# How does leakage between stacked DRAM cells depend on the stored pattern?

## Question

I am modelling a column of horizontal DRAM cells stacked one above another, with a thin dielectric layer between neighbouring storage nodes. Each node has capacitance $C_s$, and each layer leaks with an ohmic conductance $g$. A cell has two neighbours, so I would expect a decay rate of $2g/C_s$. Yet if all cells hold the same voltage, no current flows between them. What is the rate for a general pattern? Can it be derived in two independent ways, and what does each way assume?

## Answer

In a long row of equal cells, a voltage pattern whose phase advances by $k$ per cell decays at the rate

$$\Gamma(k)=\frac{2g}{C_s}\,(1-\cos k)=\frac{4g}{C_s}\sin^2\frac k2 . \tag{1}$$

A uniform pattern ($k=0$) does not decay by this path. The alternating pattern ($k=\pi$), which is the checkerboard of a single row, decays fastest, at $4g/C_s$. Your $2g/C_s$ belongs to $k=\pi/2$, where the voltages of a cell's two neighbours cancel.

### Model and conventions

- The integer $n$ numbers the cells along the stack. The row is infinite unless a number of cells $N$ is stated.
- Each node has the same constant capacitance $C_s$ to a common plate at fixed potential. Its voltage $V_n$ is measured from the plate, and its charge is $Q_n=C_sV_n$. Capacitance between nodes is set to zero.
- The current from node $n$ to node $n+1$ is $g(V_n-V_{n+1})$, with the same constant $g>0$ on every link. The access transistors are off, and the model has no other leakage path.
- Data are written as $\pm V_w$. A pattern of phase $k$ is $V_n(0)=A\cos(kn+\varphi)$ with $0\le k\le\pi$.

Rates refer to the voltage amplitude, and $\gamma=g/C_s$.

### Derivation 1: Kirchhoff's law and normal modes

The charge on node $n$ changes by the currents arriving through its two links:

$$C_s\frac{dV_n}{dt}=g(V_{n+1}-V_n)+g(V_{n-1}-V_n)=g\,(V_{n+1}-2V_n+V_{n-1}). \tag{2}$$

The coefficients do not depend on $n$, so try a pattern of fixed shape, $V_n=a(t)\cos\theta_n$ with $\theta_n=kn+\varphi$. The addition theorem gives

$$\cos(\theta_n+k)+\cos(\theta_n-k)=2\cos k\,\cos\theta_n .$$

Both sides of (2) are then proportional to $\cos\theta_n$, and the equations of all the cells are satisfied if

$$\frac{da}{dt}=-2\gamma(1-\cos k)\,a .$$

Hence $a(t)=Ae^{-\Gamma(k)t}$ with the rate (1). Since $1-\cos k$ rises monotonically from 0 to 2 on $0\le k\le\pi$, the rates run from 0 to $4\gamma$.

To show that no faster solution has been missed, close the row into a ring of $N$ cells. Periodicity allows $k_j=2\pi j/N$ with $j=0,\dots,N-1$, where $k$ and $2\pi-k$ have the same rate, and $k=\pi$ occurs for even $N$. The $N$ vectors $e^{ik_jn}$ are orthogonal and therefore form a basis. By linearity, any initial data evolve as

$$V_n(t)=\sum_{j=0}^{N-1}c_j\,e^{ik_jn}\,e^{-\Gamma(k_j)t},\qquad c_j=\frac1N\sum_{n=0}^{N-1}V_n(0)\,e^{-ik_jn}. \tag{3}$$

The coefficient $c_0$ is the mean voltage. It stays constant while every other term decays, so the row relaxes to its mean. By Parseval's theorem, the root-mean-square voltage of any pattern falls no faster than $e^{-4\gamma t}$.

A stack with insulated ends and cells $n=1,\dots,N$ follows in the same way. The missing links carry no current, which is expressed by fictitious nodes with $V_0=V_1$ and $V_{N+1}=V_N$. The mode $\cos[k(n-\tfrac12)]$ meets the first condition. The second requires $\sin(kN)\sin(k/2)=0$, which gives the $N$ modes $k=\pi j/N$, $j=0,\dots,N-1$. Their rates are again (1). The largest is $4\gamma\cos^2(\pi/2N)$, which tends to $4\gamma$ for a long stack.

### Derivation 2: counting random hops

This route uses no trial solution. Write the current through one link in terms of charges:

$$g(V_n-V_{n+1})=\gamma Q_n-\gamma Q_{n+1}. \tag{4}$$

It is the difference of two one-way flows, each proportional to the charge of the cell it leaves.

Now divide the initial charge of each cell among imaginary markers, each carrying a fixed, signed share. Let every marker hop one cell up at the ticks of a Poisson clock of rate $\gamma$, and one cell down at the ticks of a second, independent clock of the same rate. The mean net flow of marker charge through each link is then (4). The mean marker charges start from the circuit's charges and obey the same flow law, so they equal $Q_n(t)$ at later times.

In a time $t$ a marker makes $r$ hops up and $s$ hops down with probability

$$p_r\,p_s,\qquad p_r=e^{-\gamma t}\frac{(\gamma t)^r}{r!}.$$

Its displacement is $m=r-s$. Summing over all pairs with the same difference gives the probability of that displacement,

$$G_m(t)=e^{-2\gamma t}\sum_{s=0}^{\infty}\frac{(\gamma t)^{2s+|m|}}{s!\,(s+|m|)!}=e^{-2\gamma t}I_{|m|}(2\gamma t),$$

where the series defines the modified Bessel function $I_{|m|}$. The charge in cell $n$ is the sum of what has arrived from each starting cell. After division by $C_s$,

$$V_n(t)=\sum_{m=-\infty}^{\infty}G_m(t)\,V_{n-m}(0). \tag{5}$$

The weights $G_m$ are positive for $t>0$ and sum to 1, so (5) converges for any bounded initial data.

For $V_n(0)=Ae^{i(kn+\varphi)}$, equation (5) returns the initial pattern multiplied by the average of $e^{-ikm}$. Because $r$ and $s$ are independent, that average factorises into two exponential series:

$$\begin{aligned}\sum_m G_m e^{-ikm}&=\Big(\sum_r p_re^{-ikr}\Big)\Big(\sum_s p_se^{iks}\Big)\\&=\exp\!\big[\gamma t(e^{-ik}-1)\big]\exp\!\big[\gamma t(e^{ik}-1)\big]\\&=\exp\!\big[-2\gamma t(1-\cos k)\big].\end{aligned}$$

Taking the real part shows that the cosine pattern keeps its shape and decays at the rate (1).

The two limits can be read from the hops. For a uniform pattern, (5) averages equal numbers and nothing changes. For the alternating pattern, each hop moves a marker to a cell of the opposite sign. The total number of hops is Poisson distributed with mean $2\gamma t$, so the surviving amplitude is the probability of an even count minus that of an odd count:

$$e^{-2\gamma t}\,(\cosh 2\gamma t-\sinh 2\gamma t)=e^{-4\gamma t}.$$

### What each route assumes

**Both routes** use ohmic links and constant capacitances, which make the problem linear, and equal cells, which make it the same at every $n$. Both use the absence of other leakage paths to conclude that a uniform pattern survives. A conductance $g_0$ from each node to the plate adds $-g_0V_n$ to the right of (2), or removes markers at the rate $g_0/C_s$. In either description every rate becomes $\Gamma(k)+g_0/C_s$.

**The mode route** needs a complete set of patterns that keep their shape. Translation symmetry supplies them on the ring, and the end conditions select them in the insulated stack. It does not need a node's charge to depend on that node's voltage alone. If the dielectric also provides a capacitance $C_c$ between neighbours, then

$$Q_n=C_sV_n+C_c\,(2V_n-V_{n+1}-V_{n-1}),$$

and the same trial solution gives

$$\Gamma_c(k)=\frac{2g\,(1-\cos k)}{C_s+2C_c\,(1-\cos k)}. \tag{6}$$

This still rises monotonically from zero at $k=0$, and it reduces to (1) for $4C_c\ll C_s$. The method also extends to a rectangular array with conductance $g'$ in a second direction. Each direction contributes its own second difference to (2), so the rates add, and with $C_c=0$ the two-dimensional checkerboard decays at $4(g+g')/C_s$.

**The hopping route** needs the link current to split as in (4), with non-negative rates that can serve as probabilities per unit time. That step uses $Q_n=C_sV_n$ and hence $C_c=0$. The independent Poisson counts need hop rates that are the same wherever the marker is, which is why the row was taken without ends. The markers are a counting device, so nothing is assumed about the microscopic conduction in the dielectric. The route needs no completeness argument, and it yields the positivity of the weights in (5).

That positivity identifies the worst data for a single cell. If cell 0 holds $+V_w$, its later voltage is lowest when every other cell starts at $-V_w$:

$$V_0^{\text{lone}}(t)=V_w\left[2e^{-2\gamma t}I_0(2\gamma t)-1\right]. \tag{7}$$

This lone bit has the same initial slope, $-4\gamma V_w$, as a cell in the alternating pattern. Afterwards it lies lower by $2V_w\sum G_m$, summed over even $m\ne0$. The alternating pattern is thus the fastest mode, while the lone bit is the first to reach a given sensing threshold.

### A model stack

Take the following assumed parameters: $C_s$ = 10 fF, and a dielectric layer of thickness $d$ = 10 nm, conductivity $\sigma$ = 1.0 × 10⁻⁹ S/m and relative permittivity $\varepsilon_r$ = 4. The nodes face each other over an assumed area $S$ of 50 nm by 200 nm, with a uniform field between them. Then $g=\sigma S/d$ = 1.00 × 10⁻¹⁵ S and $\gamma$ = 0.100 s⁻¹.

Define the retention time as the time at which a cell's voltage has fallen to half its written value. For a single mode it is $\ln 2/\Gamma$, and for the lone bit it is found by solving (7). The pattern $++--$ is the single mode $\sqrt2\,V_w\cos(\pi n/2-\pi/4)$. With $C_c=0$ the model gives:

| Data | Phase $k$ | Rate (s⁻¹) | Retention time (s) |
|---|---|---|---|
| Uniform | $0$ | 0 | not limited by this path |
| Pairs, $++--$ | $\pi/2$ | 0.200 | 3.47 |
| Alternating, $+-+-$ | $\pi$ | 0.400 | 1.73 |
| Lone bit | mixture | no single rate | 1.56 |

The alternating pattern keeps its signs as it decays, whereas the lone bit crosses zero at 4.38 s and then reads as the opposite value.

The time $t$ after writing runs along the horizontal axis of the plot, which follows a cell written to $+V_w$ in each of the four patterns, with $\gamma$ = 0.100 s⁻¹ and $C_c=0$. The uniform pattern holds its voltage, while the pairs and the alternating pattern decay exponentially at $2\gamma$ and $4\gamma$. The lone bit starts with the same slope as the alternating pattern but then falls below it, reaching $V_w/2$ after 1.56 s instead of 1.73 s.

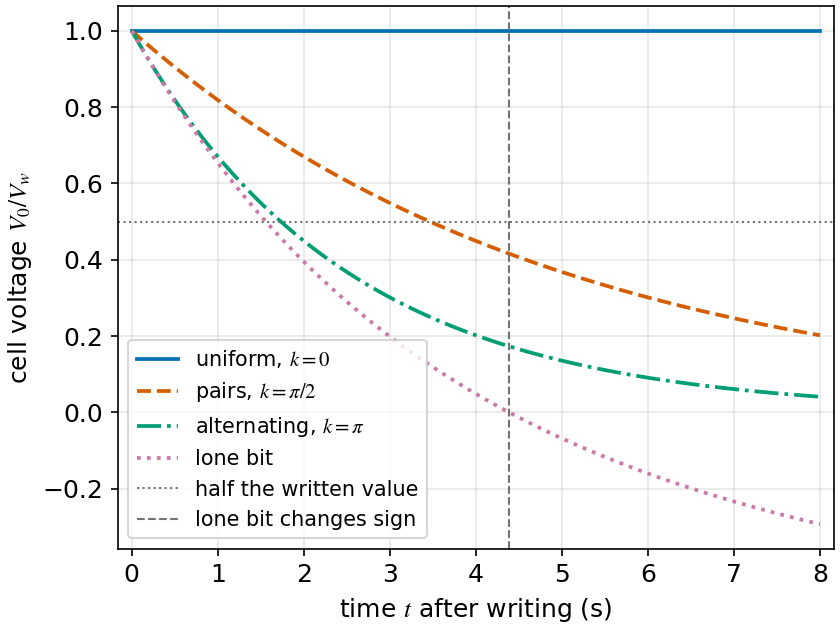

The same layer has $C_c=\varepsilon_r\varepsilon_0S/d$ = 0.0354 fF, where $\varepsilon_0$ is the vacuum permittivity. By (6), including it lowers the model's fastest rate by 1.4 %.